\section*{Suppression of gallium loss by an incident group-V dimer beam}

\subsection*{Premises and conventions}

A crystal GaV, with V standing for As or P, is held at temperature $T$ in a chamber that returns none of the evaporated particles to it. A beam of dimers V$_2$ strikes the surface. All fluxes are numbers of particles per unit area and unit time: $F_G$ counts gallium atoms leaving, $F_V$ counts dimers leaving, and $F_i$ counts dimers arriving. One dimer carries two group-V atoms. The free loss $F_0$ is the value of $F_G$ at $F_i=0$ and at the same temperature. The quantities sought are
\begin{equation}
x=\frac{F_G}{F_0},\qquad s=\frac{2F_i}{F_0}.
\label{eq:defs}
\end{equation}
Here $s$ is the number of incident group-V atoms per gallium atom lost in free evaporation.

The derivation rests on five premises.
\begin{enumerate}
\item Gallium leaves as single atoms and the group-V element leaves as dimers. No other species evaporates, and no gallium arrives.
\item Every incident dimer is accommodated: it joins the surface population and takes on the temperature of the crystal. The condensation coefficient of dimers is therefore 1. That of gallium atoms is a number $a$ that does not change with the beam.
\item The surface population is in equilibrium with the crystal beneath it, although it is not in equilibrium with the chamber. Emission from the surface depends on the state of this population and on $T$.
\item The crystal is stoichiometric, its chemical potential per formula unit $\mu_s$ depends on $T$ alone, and neither liquid gallium nor a condensed group-V phase is present.
\item The surface population is stationary.
\end{enumerate}

\subsection*{Emission from a surface in a given state}

Let $\mu_G$ and $\mu_V$ be the chemical potentials of gallium and group-V atoms in the surface population. To this state belong two pressures, $p_G$ and $p_V$: those of the ideal gases of Ga and V$_2$ at temperature $T$ that would be in equilibrium with it. They label the surface state and are not pressures in the chamber. With a reference pressure $p^\circ$,
\begin{equation}
\mu_G=\mu_G^\circ(T)+k_BT\ln\frac{p_G}{p^\circ},\qquad
2\mu_V=\mu_{V_2}^\circ(T)+k_BT\ln\frac{p_V}{p^\circ}.
\label{eq:mu}
\end{equation}
The factor 2 expresses the equilibrium between two group-V atoms on the surface and one dimer in the gas.

The flux that such a gas delivers to the surface follows from the Maxwell distribution of the velocity component $v$ normal to the surface. For particles of mass $m_j$ and number density $n_j=p_j/(k_BT)$,
\begin{equation}
J_j=n_j\int_0^\infty v\sqrt{\frac{m_j}{2\pi k_BT}}\,
\exp\!\left(-\frac{m_jv^2}{2k_BT}\right)dv
=n_j\sqrt{\frac{k_BT}{2\pi m_j}}=\frac{p_j}{h_j},
\label{eq:knudsen}
\end{equation}
where
\begin{equation}
h_j=\sqrt{2\pi m_jk_BT}.
\label{eq:h}
\end{equation}
In equilibrium with this gas, detailed balance makes the emission of each species equal to the part of its arriving flux that condenses. By the third premise the same surface state emits the same flux when the gas is absent. Hence
\begin{equation}
F_G=\frac{a\,p_G}{h_G},\qquad F_V=\frac{p_V}{h_V}.
\label{eq:emission}
\end{equation}

\subsection*{The constraint set by the crystal}

Equilibrium between the crystal and its surface population requires that moving one formula unit from one to the other leaves the free energy unchanged:
\begin{equation}
\mu_G+\mu_V=\mu_s(T).
\label{eq:solid}
\end{equation}
Inserting \eqref{eq:mu} and collecting the logarithms gives
\begin{equation}
\frac{p_G}{p^\circ}\left(\frac{p_V}{p^\circ}\right)^{1/2}=\kappa(T),
\qquad
\kappa(T)=\exp\!\left[\frac{\mu_s-\mu_G^\circ-\tfrac12\mu_{V_2}^\circ}{k_BT}\right].
\label{eq:massaction}
\end{equation}
This is the law of mass action for the reaction GaV $\rightleftharpoons$ Ga + $\tfrac12$V$_2$. Replacing the pressures by the emitted fluxes through \eqref{eq:emission} yields
\begin{equation}
F_GF_V^{1/2}=\Gamma(T),\qquad
\Gamma(T)=\frac{a\,\kappa\,(p^\circ)^{3/2}}{h_G\,h_V^{1/2}}.
\label{eq:gamma}
\end{equation}
The right-hand side does not contain the beam flux. A surface that emits more dimers must therefore emit fewer gallium atoms.

\subsection*{Conservation of atoms}

Let $N_G$ and $N_V$ be the numbers of gallium and group-V atoms per unit area in the surface population, and let $r$ be the net number of formula units that the crystal gives up per unit area and time. Then
\begin{equation}
\frac{dN_G}{dt}=r-F_G,\qquad
\frac{dN_V}{dt}=r+2F_i-2F_V.
\label{eq:balance}
\end{equation}
Both derivatives vanish in the stationary state. The first equation gives $r=F_G$, so the gallium loss is also the rate at which the crystal loses formula units. The second then gives
\begin{equation}
F_V=F_i+\tfrac12F_G.
\label{eq:fv}
\end{equation}
The emitted dimers consist of the re-evaporated beam and of the group-V atoms released by the receding crystal.

\subsection*{The loss equation}

Substituting \eqref{eq:fv} into \eqref{eq:gamma} and squaring gives
\begin{equation}
F_G^2\left(F_i+\tfrac12F_G\right)=\Gamma^2.
\label{eq:fluxcubic}
\end{equation}
Without a beam, $F_G=F_0$ and $F_i=0$, so that
\begin{equation}
\tfrac12F_0^3=\Gamma^2,\qquad F_0=\left(2\Gamma^2\right)^{1/3}.
\label{eq:free}
\end{equation}
At fixed temperature $\Gamma$ is the same with and without the beam. Dividing \eqref{eq:fluxcubic} by $F_0^3/2$ gives
\begin{equation}
\boxed{\,x^2\left(x+\frac{2F_i}{F_0}\right)=1\,}
\qquad\text{or}\qquad x^3+sx^2-1=0.
\label{eq:main}
\end{equation}
The masses, the coefficient $a$ and the equilibrium constant enter through $F_0$ alone. The temperature of the beam source does not enter separately, because the incident dimers are accommodated.

For $s\ge0$ the polynomial $g(x)=x^3+sx^2-1$ has $g(0)=-1$ and $g(1)=s\ge0$, and its derivative $3x^2+2sx$ is positive for $x>0$. It therefore has one positive root, and this root lies in $0<x\le1$. The beam lowers the gallium loss for every $F_i>0$, but no finite beam flux brings it to zero.

Equation \eqref{eq:main} can be solved directly for the beam flux that produces a prescribed loss ratio:
\begin{equation}
F_i=\frac{F_0}{2}\left(\frac1{x^2}-x\right).
\label{eq:inverse}
\end{equation}

\subsection*{Explicit solution}

Setting $y=1/x$ in \eqref{eq:main} and multiplying by $y^3$ removes the quadratic term:
\begin{equation}
y^3-sy-1=0.
\label{eq:depressed}
\end{equation}
For $s\le3/4^{1/3}$ write $y=u+v$ with $uv=s/3$. Since $(u+v)^3=u^3+v^3+3uv(u+v)$, equation \eqref{eq:depressed} becomes $u^3+v^3=1$. The numbers $u^3$ and $v^3$ thus have sum 1 and product $(s/3)^3$, and are the roots of $z^2-z+(s/3)^3=0$. Real cube roots give
\begin{equation}
\frac1x=\left[\frac12+\sqrt{\frac14-\left(\frac s3\right)^3}\,\right]^{1/3}
+\left[\frac12-\sqrt{\frac14-\left(\frac s3\right)^3}\,\right]^{1/3}.
\label{eq:cardano}
\end{equation}
For $s\ge3/4^{1/3}$ write $y=2\sqrt{s/3}\,\cos\theta$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ turns \eqref{eq:depressed} into
\begin{equation}
2\left(\frac s3\right)^{3/2}\cos3\theta=1.
\label{eq:angle}
\end{equation}
The required cosine is then at most 1. The choice $3\theta=\arccos[\tfrac12(3/s)^{3/2}]$ makes $\cos\theta$ positive and so selects the positive root:
\begin{equation}
x=\frac12\sqrt{\frac3s}\left\{\cos\!\left[\frac13
\arccos\!\left(\frac12\left(\frac3s\right)^{3/2}\right)\right]\right\}^{-1}.
\label{eq:trig}
\end{equation}

\subsection*{Weak and strong beams}

For a weak beam, insert $x=1+c_1s+c_2s^2+\dots$ into \eqref{eq:main}. The expansion exists because $\partial g/\partial x=3\ne0$ at $x=1$, $s=0$. The terms of first and second order require
\begin{equation}
3c_1+1=0,\qquad 3c_2+3c_1^2+2c_1=0,
\label{eq:weakcoeff}
\end{equation}
so that $c_1=-1/3$ and $c_2=1/9$:
\begin{equation}
x=1-\frac s3+\frac{s^2}{9}+O(s^3)
=1-\frac{2F_i}{3F_0}+O\!\left(\frac{F_i^2}{F_0^2}\right).
\label{eq:weak}
\end{equation}

For a strong beam, bounds give the limit without an expansion. Since $x>0$, equation \eqref{eq:main} implies $sx^2<1$, hence $x<s^{-1/2}$. Using this upper bound inside $x=(s+x)^{-1/2}$ supplies a lower bound, and together
\begin{equation}
\left(1+s^{-3/2}\right)^{-1/2}<x\sqrt s<1\qquad(s>0).
\label{eq:bounds}
\end{equation}
Both outer members tend to 1 as $s\to\infty$. Therefore
\begin{equation}
x\simeq s^{-1/2}=\left(\frac{F_0}{2F_i}\right)^{1/2},\qquad
F_G\simeq\frac{F_0^{3/2}}{(2F_i)^{1/2}}=\frac{\Gamma}{F_i^{1/2}}.
\label{eq:strong}
\end{equation}
The loss falls as the inverse square root of the beam flux because one gallium atom is paired with half a dimer in the evaporation reaction.

The next terms follow from $x=s^{-1/2}w$ and $\varepsilon=s^{-3/2}$, which turn \eqref{eq:main} into $w^2(1+\varepsilon w)=1$. At $\varepsilon=0$ the positive solution is $w=1$, and the derivative with respect to $w$ is $2\ne0$, so a power series in $\varepsilon$ exists. Matching its first two orders gives
\begin{equation}
x=s^{-1/2}\left[1-\frac{1}{2s^{3/2}}+\frac{5}{8s^3}
+O\!\left(s^{-9/2}\right)\right].
\label{eq:strongseries}
\end{equation}

The crossover between the two regimes is described by the local exponent. Differentiating $x^3+sx^2=1$ gives $(3x^2+2sx)\,dx+x^2\,ds=0$, and hence
\begin{equation}
\frac{d\ln x}{d\ln s}=-\frac{s}{3x+2s}.
\label{eq:slope}
\end{equation}
This exponent is 0 at $s=0$ and tends to $-1/2$ for $s\to\infty$. At finite $s$ its magnitude remains below $1/2$, because $3x>0$.

The loss ratio $x=F_G/F_0$ is plotted against $s=2F_i/F_0$ on logarithmic axes for a fixed temperature, together with the free-evaporation value $x=1$ and the strong-beam law $s^{-1/2}$. The full solution stays below both limits and passes from one to the other. The limits cross at $s=1$, where the solution is $x=$ 0.755.

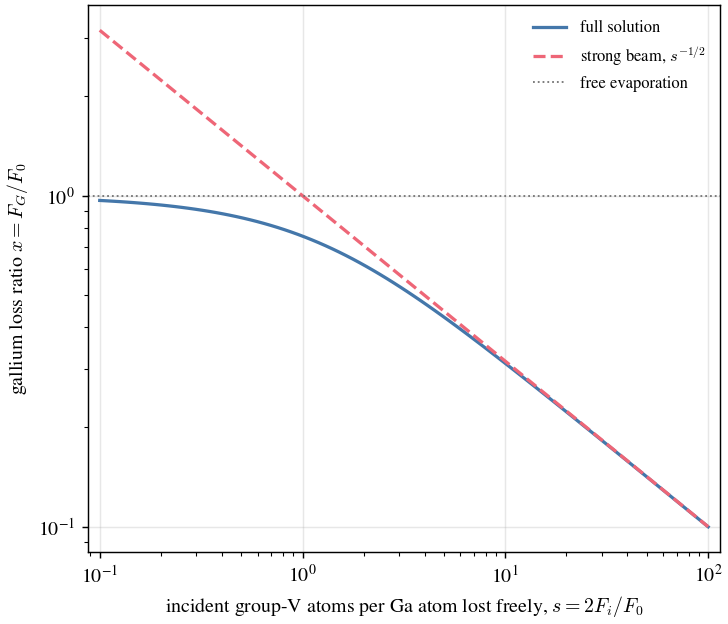

\subsection*{Chemical potentials and temperature dependence}

By \eqref{eq:emission}, $p_G$ is proportional to $F_G$ at fixed temperature. Relative to free evaporation, \eqref{eq:mu} and \eqref{eq:solid} therefore give
\begin{equation}
\Delta\mu_G=k_BT\ln x,\qquad \Delta\mu_V=-k_BT\ln x.
\label{eq:dmu}
\end{equation}
Since $x\le1$, the beam lowers the chemical potential of gallium. A surface that is stable against liquid gallium in free evaporation thus remains stable against it under the beam.

The temperature dependence follows from \eqref{eq:fluxcubic}. At constant $F_i$ its logarithmic differential is
\begin{equation}
\left(2+\frac{F_G/2}{F_i+F_G/2}\right)d\ln F_G=2\,d\ln\Gamma.
\label{eq:tempdiff}
\end{equation}
The fraction equals $x/(x+s)$, so
\begin{equation}
\frac{d\ln F_G}{dT}=q\,\frac{d\ln\Gamma}{dT},\qquad
q=\frac{2(x+s)}{3x+2s}.
\label{eq:temp}
\end{equation}
The factor $q$ is $2/3$ in free evaporation and tends to 1 under a strong beam. In that limit the logarithmic temperature slope of the loss is $3/2$ times that of free evaporation. The beam lowers the loss and at the same time makes its relative change with temperature steeper.

\subsection*{Numerical illustration: a model gallium phosphide surface under P$_2$}

Consider a model GaP surface at 950 K that obeys the five premises, with V$_2$ = P$_2$. The masses are 69.723 amu for Ga and 61.948 amu for P$_2$. The reference pressure is $p^\circ=$ 0.001 Pa. The equilibrium constant at this temperature is assumed to be $\kappa=$ 0.01, and the condensation coefficient of gallium is assumed to be $a=$ 1. The incident flux is $F_i=$ 10 P$_2$ molecules per nm$^2$ and second. The results below belong to this model.

Equations \eqref{eq:h}, \eqref{eq:gamma} and \eqref{eq:free} give the free loss
\begin{equation}
F_0=\text{0.611}\ \mathrm{nm^{-2}\,s^{-1}},\qquad
s=\frac{2F_i}{F_0}=\text{32.8}.
\label{eq:numfree}
\end{equation}
This $s$ exceeds $3/4^{1/3}$, so \eqref{eq:trig} applies and yields
\begin{equation}
x=\text{0.174},\qquad
F_G=xF_0=\text{0.106}\ \mathrm{nm^{-2}\,s^{-1}}.
\label{eq:numloss}
\end{equation}
The inverse-square-root law \eqref{eq:strong} gives $x\simeq$ 0.175, which is larger than the root by 0.27 percent. The local exponent \eqref{eq:slope} is −0.496, and the temperature factor is $q=$ 0.997. The chemical potential of gallium changes by −143 meV.

During an anneal of 600 s the surface loses 63.8 gallium atoms per nm$^2$ under the beam, against 366 in free evaporation. To reduce the loss to 0.1 of its free value, equation \eqref{eq:inverse} requires a P$_2$ flux of 30.5 nm$^{-2}$ s$^{-1}$.